# Path sampling and the diffusivity error

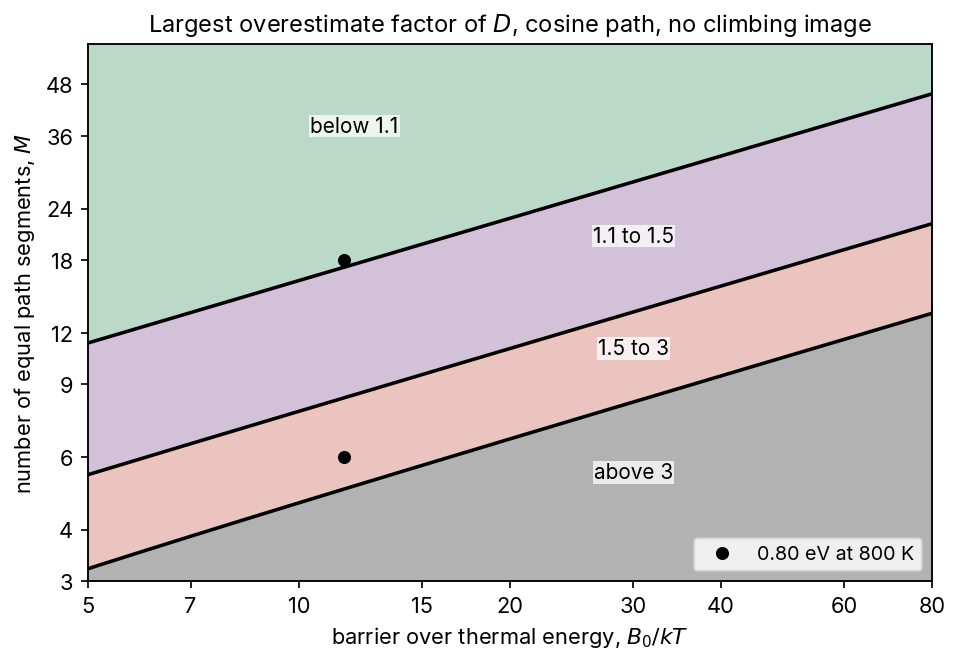

**The axes.** Without a climbing image, the highest image on a converged path can lie below the saddle, so the computed diffusivity $D$ comes out too high. The map gives the worst case for a cosine barrier of height $B_0$: the top falls midway between two images, and every saddle in the network carries the same error $\epsilon$, with site energies exact. Then $D$ is too large by $F=e^{\epsilon/kT}$, where

$$\ln F=\frac{B_0}{2kT}\left(1-\cos\frac{\pi}{M}\right)\approx\frac{\pi^2}{4M^2}\,\frac{B_0}{kT}.$$

**Top black line, from end to end.** The horizontal axis spans a factor of 16. Divide the line's height at the right edge by its height at the left. The quotient is the square root of that span, as the formula requires at fixed $F$: $M\propto\sqrt{B_0/kT}$.

**Lower dot, then right to the grey edge.** The dot is a model barrier for nitrogen in ferrite, at $B_0/kT=11.6$. Move horizontally until you meet the line for $F=3$, and call the abscissa there $x_3$. At fixed $M$, $\ln F$ is proportional to $B_0/kT$, so the dot's own factor is

$$F=3^{\,11.6/x_3}.$$

Your reading should give about 2.2. Any point from $M=4$ to $M=45$ has a line level with it, to its left or right, and can be graded in the same way: put that line's factor in place of 3 and the point's own abscissa in place of 11.6.

**Lower dot to upper dot.** Tripling $M$ divides $\ln F$ by about nine. Starting from 2.2, that leaves $F\approx1.09$, which is why the upper dot only just clears its boundary. Both dots have even $M$: on a symmetric path an image would sit exactly on the top and this error would vanish. The map covers paths without that luck.

**Above 23 on the horizontal axis.** Now take a new case: a 0.60 eV barrier at 300 K, where $B_0/kT\approx23.2$, twice the value at the dots. Keeping 18 segments squares the upper dot's factor, to about 1.19, and puts the calculation in the purple band. Go up from there to the green edge and take the first whole number above it. That is the required $M$; the number of intermediate images is one less. As a check, scaling from the upper dot gives $18\sqrt2\approx25.5$, slightly above the edge because the dot started slightly above it.

**Green region.** The segment counts hold for the cosine shape; a sharper top needs closer images. A converged climbing image removes this sampling error at any $M$, but leaves errors from the functional, basis and supercell.